## Radiative lifetime of a diatomic as a function of $v'$ without summing over every lower level?

I am modelling the optical emission of a diatomic fragment in a process plasma. For each vibrational level $v'$ of the upper electronic state I need the radiative lifetime. The direct route is to compute a transition moment and a frequency for every bound level $v''$ of the lower state, then for its continuum, and to add up all the rates.

I have the two potential curves $V'(r)$ and $V''(r)$ and the electronic transition dipole $M(r)$. Can the total rate be written as one expectation value over the upper level? If so, why may the photon energy $E'-E''$, which contains vibrational kinetic energy, be replaced by a difference of potentials?

---

## Answer

Yes. With $D(r)=V'(r)-V''(r)$, the result is

$$
\frac{1}{\tau(v')}=A(v')\simeq\frac{\langle v'|\,M(r)^2D(r)^3\,|v'\rangle}{3\pi\varepsilon_0\hbar^4c^3}.
$$

The kinetic energy operator is the same in both electronic states, so it cancels in the difference of the two Hamiltonians. What survives are terms from its failure to commute with functions of $r$. Below I keep these terms, so that you can see what the sign $\simeq$ leaves out.

### 1. Premises and conventions

- SI units are used. The molecule is in vacuum and decays by spontaneous electric-dipole emission alone, so $\tau=1/A$.
- The Born–Oppenheimer approximation holds. Both electronic states are $^1\Sigma^+$, and there is one lower state, so the electronic degeneracy factor is 1.
- The upper level has $J'=0$. Its radial function $\varphi(r)$ is real, with $\int\varphi^2\,dr=1$. (The factor $1/r$ of the full wave function has been split off.)
- $m$ is the reduced mass, $\kappa=\hbar^2/2m$ and $\partial=d/dr$. Primes label electronic states, not derivatives.
- $V'$ and $V''$ are measured from one common energy zero. $V''$ includes the centrifugal energy of the final rotational level, found below to be $J''=1$.
- $M$ and $D$ are real and smooth where $\varphi$ lives. $\varphi$ falls off fast enough at both ends that the integrals below exist and all boundary terms vanish.

The vibrational Hamiltonians are

$$
H'=-\kappa\,\partial^2+V',\qquad H''=-\kappa\,\partial^2+V''=H'-D,\qquad H'\varphi=E'\varphi .
$$

Angle brackets without a state label, $\langle f\rangle$, mean $\int f\varphi^2\,dr$.

### 2. The sum over final states

For emission from a state $i$ to a single state $f$ at angular frequency $\omega$, the Einstein coefficient is

$$
A_{fi}=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\,|\langle f|\mathbf d|i\rangle|^2 ,
$$

where the square is summed over the three Cartesian components.

Between two $\Sigma^+$ states the transition dipole lies along the molecular axis: $\mathbf d\to M(r)\,\mathbf n$, with $\mathbf n$ the unit vector of the axis. The rotational function for $J'=0$ is a constant. Each component of $\mathbf n$ times this constant is a combination of spherical harmonics with $J''=1$. All the strength therefore goes to $J''=1$, and its sum over $M_J''$ is

$$
\sum_{M_J''}|\langle 1M_J''|\mathbf n|00\rangle|^2=\langle 00|\mathbf n\cdot\mathbf n|00\rangle=1 .
$$

Inserting $\hbar\omega=E'-E''$ leaves the vibrational sum

$$
A(v')=C\sum_{E''<E'}(E'-E'')^3\,|\langle v''|M|v'\rangle|^2,\qquad C=\frac{1}{3\pi\varepsilon_0\hbar^4c^3}.
$$

The sum includes an integral over the energy-normalised free levels of $H''$.

### 3. Closure

Emission ends at levels with $E''<E'$, while completeness needs all eigenfunctions of $H''$. So define the full third moment

$$
S=\sum_{\text{all }v''}(E'-E'')^3\,|\langle v''|M|v'\rangle|^2
$$

and the part that has to be put back,

$$
U=\sum_{E''>E'}(E''-E')^3\,|\langle v''|M|v'\rangle|^2\ \ge 0 .
$$

In $S$ the levels above $E'$ enter with a negative cube, so $A=C\,(S+U)$.

In $S$, the number $E''$ standing next to $|v''\rangle$ can be replaced by the operator $H''$. The relation $\sum|v''\rangle\langle v''|=1$ then removes the lower levels:

$$
S=\langle\varphi|\,M\,(E'-H'')^3\,M\,|\varphi\rangle .
$$

### 4. Where the kinetic energy goes

Since $H''=H'-D$,

$$
E'-H''=D-(H'-E').
$$

The bracket $H'-E'$ annihilates $\varphi$. Acting on a smooth function $f$ times $\varphi$, it leaves terms with derivatives of $f$:

$$
(H'-E')\,f\varphi=-\kappa\,\big[(\partial^2f)\,\varphi+2(\partial f)(\partial\varphi)\big]. \tag{1}
$$

This is the commutator of the kinetic energy with $f$, applied to $\varphi$. With $f=M$ it gives

$$
\chi\equiv(E'-H'')M\varphi=g\varphi+\eta,
$$

$$
g=MD,\qquad \eta=\kappa\,\big[(\partial^2M)\,\varphi+2(\partial M)(\partial\varphi)\big].
$$

One factor of the cube can act to the left and one to the right, because $H''$ is Hermitian. The third remains in the middle:

$$
S=\langle\chi|E'-H''|\chi\rangle=\langle\chi|D|\chi\rangle-\langle\chi|H'-E'|\chi\rangle .
$$

The part of $\langle\chi|D|\chi\rangle$ without $\eta$ is $\langle g^2D\rangle=\langle M^2D^3\rangle$. Hence

$$
S=\langle M^2D^3\rangle+Q,
$$

$$
Q=2\langle g\varphi|D|\eta\rangle+\langle\eta|D|\eta\rangle-\langle\chi|H'-E'|\chi\rangle .
$$

Every term of $Q$ stems from a commutator with the kinetic energy. Altogether,

$$
A(v')=C\,\big[\langle M^2D^3\rangle+Q+U\big]. \tag{2}
$$

Dropping $Q$ and $U$ gives the formula at the top. It says that the total rate is the average, over the vibrational probability density $\varphi^2$, of a local rate $C\,M(r)^2D(r)^3$. Where $D>0$, this local rate is the Einstein coefficient for a photon energy $D(r)$ and a dipole $M(r)$.

### 5. The commutator terms written out

**Constant dipole.** Here $\eta=0$ and $g=MD$. Multiply (1), with $f=g$, by $g\varphi$ and integrate by parts:

$$
\langle g\varphi|H'-E'|g\varphi\rangle
=-\kappa\int\big[g\,\partial^2g-\partial(g\,\partial g)\big]\varphi^2\,dr
=\kappa\,\langle(\partial g)^2\rangle. \tag{3}
$$

Therefore

$$
Q=-\kappa M^2\langle(\partial D)^2\rangle .
$$

The correction comes from the slope of the difference potential.

**Linear dipole and linear difference potential.** Let $\partial M=m_1$ and $\partial D=d_1$ be constants. Then $\eta=2\kappa m_1\partial\varphi$ and $\partial g=m_1D+d_1M$. The pieces of $Q$ are as follows.

First, using $2\varphi\,\partial\varphi=\partial(\varphi^2)$ and one integration by parts,

$$
2\langle g\varphi|D|\eta\rangle=-2\kappa\,\langle m_1^2D^2+2m_1d_1MD\rangle .
$$

Second, from (3),

$$
-\langle g\varphi|H'-E'|g\varphi\rangle=-\kappa\,\langle(m_1D+d_1M)^2\rangle .
$$

Third, from (1) with $f=g$. Here $\partial^2g=2m_1d_1$ is constant, and its term drops out because $\int\varphi\,\partial\varphi\,dr=0$:

$$
-2\langle\eta|H'-E'|g\varphi\rangle=8\kappa^2m_1\int(m_1D+d_1M)(\partial\varphi)^2\,dr .
$$

Fourth, directly,

$$
\langle\eta|D|\eta\rangle=4\kappa^2m_1^2\int D\,(\partial\varphi)^2\,dr .
$$

Fifth, differentiating $(H'-E')\varphi=0$ gives $(H'-E')\partial\varphi=-(\partial V')\varphi$. After one integration by parts,

$$
-\langle\eta|H'-E'|\eta\rangle=-2\kappa^2m_1^2\,\langle\partial^2V'\rangle .
$$

The sum is

$$
\begin{aligned}
Q={}&-\kappa\,\langle3m_1^2D^2+6m_1d_1MD+d_1^2M^2\rangle\\
&+4\kappa^2m_1\int(3m_1D+2d_1M)(\partial\varphi)^2\,dr
-2\kappa^2m_1^2\,\langle\partial^2V'\rangle .
\end{aligned} \tag{4}
$$

### 6. A model for which everything can be evaluated

Take two harmonic curves with the same quantum $\hbar\omega_v$, displaced from each other. Let $q$ be the displacement from the upper minimum in units of $\sqrt{\hbar/m\omega_v}$, extended over the whole line. In these units $\kappa=\hbar\omega_v/2$ and $\partial=d/dq$, and the curves are

$$
V'=\tfrac12\hbar\omega_v q^2,\qquad V''=-W+\tfrac12\hbar\omega_v(q+\delta)^2 .
$$

For $\delta>0$ the lower state has the shorter bond. The quadratic terms cancel in the difference:

$$
D=D_0(1-\gamma q),\qquad D_0=W-\tfrac12\hbar\omega_v\delta^2,\qquad \gamma=\frac{\hbar\omega_v\delta}{D_0}.
$$

For the dipole take $M=M_0(1+\beta q)$.

Averages of odd powers of $q$ vanish by parity. For the even ones, ladder operators give $\langle q^2\rangle=v'+\tfrac12$ and

$$
q^2|v'\rangle=\tfrac12\Big[\sqrt{v'(v'-1)}\,|v'-2\rangle+(2v'+1)|v'\rangle+\sqrt{(v'+1)(v'+2)}\,|v'+2\rangle\Big].
$$

The squared norm of this vector is $\langle q^4\rangle=\tfrac34(2v'^2+2v'+1)$.

Expanding $(1+\beta q)^2(1-\gamma q)^3$ and keeping even powers then gives $\langle M^2D^3\rangle=M_0^2D_0^3F$ with

$$
F(v')=1+(\beta^2-6\beta\gamma+3\gamma^2)\big(v'+\tfrac12\big)
+(3\beta^2\gamma^2-2\beta\gamma^3)\,\tfrac34(2v'^2+2v'+1).
$$

For $\beta>0$ and $\gamma>0$ the term $-6\beta\gamma$ is negative: the dipole factor $1+\beta q$ grows with bond length while the factor $1-\gamma q$ of the difference potential shrinks.

For the commutator terms insert $m_1=M_0\beta$, $d_1=-D_0\gamma$ and $\partial^2V'=\hbar\omega_v$ into (4). The kinetic energy of the oscillator gives $\int(\partial\varphi)^2dq=v'+\tfrac12$, and $\int q(\partial\varphi)^2dq=0$ by parity. With $\epsilon=\hbar\omega_v/D_0$,

$$
\begin{aligned}
\frac{Q}{M_0^2D_0^3}={}&-\frac{\epsilon}{2}\Big[3\beta^2-6\beta\gamma+\gamma^2+10\beta^2\gamma^2\big(v'+\tfrac12\big)\Big]\\
&+\epsilon^2\beta(3\beta-2\gamma)\big(v'+\tfrac12\big)-\tfrac12\epsilon^3\beta^2 .
\end{aligned}
$$

### 7. Numerical illustration: lifetimes against $v'$

Consider a model diatomic emitter in a process plasma, with these assumed parameters:

- vibrational quantum $\hbar\omega_v$ = 0.1 eV
- difference potential at the upper minimum $D_0$ = 3 eV
- dimensionless displacement $\delta$ = 2
- transition dipole at the upper minimum $M_0/e$ = 0.5 Å, with $e$ the elementary charge
- dipole slope $\beta$ = 0.1

They give $\gamma$ = 0.0667 and a scale rate $C M_0^2D_0^3$ = 2.56 × 10⁷ s⁻¹. The expectation-value lifetime is $\tau=1/(C M_0^2D_0^3F)$.

For comparison, the last column uses the sum of section 2. It adds the rates to the individual lower levels with $E''<E'$, using overlaps of the displaced oscillator functions, and uses no closure.

| $v'$ | $F(v')$ | $\tau$ from expectation value (ns) | $\tau$ from level sum (ns) |
|---|---|---|---|
| 0 | 0.9917 | 39.350 | 39.346 |
| 5 | 0.9117 | 42.802 | 42.795 |
| 10 | 0.8373 | 46.608 | 46.596 |

The two lifetimes agree to better than one part in a thousand at all three levels, so $Q+U$ is that small a part of the bracket in (2) for this model.

From $v'=0$ to $v'=10$ the expectation-value lifetime grows by 18.4 %. The cause is the coefficient $\beta^2-6\beta\gamma+3\gamma^2$, which is negative for these parameters: as the vibrational amplitude increases, the average of $M^2D^3$ falls.

Does the lifetime grow with $v'$ for every dipole slope? The plot shows the expectation-value lifetime against $\beta$ for three upper levels, with $\hbar\omega_v$ = 0.1 eV, $D_0$ = 3 eV, $\delta$ = 2 and $M_0/e$ = 0.5 Å held fixed. The curves cross close to $\beta$ = 0.037, where the coefficient $\beta^2-6\beta\gamma+3\gamma^2$ vanishes: to the right of this value the higher levels live longer, to the left they decay faster.

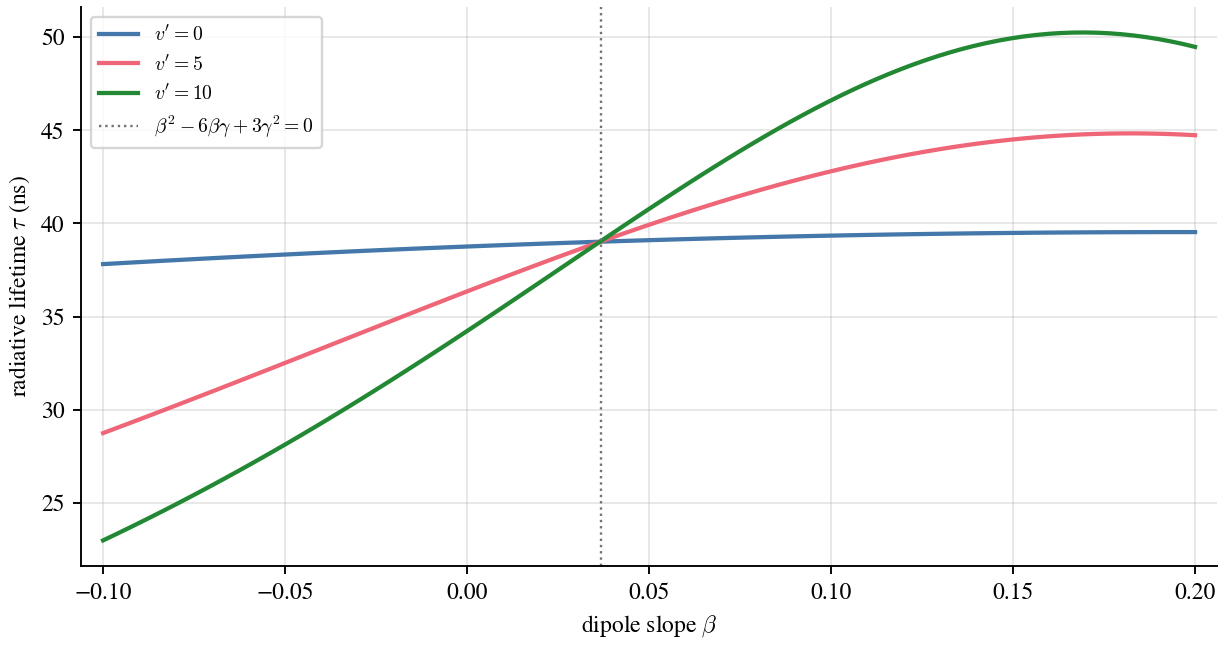

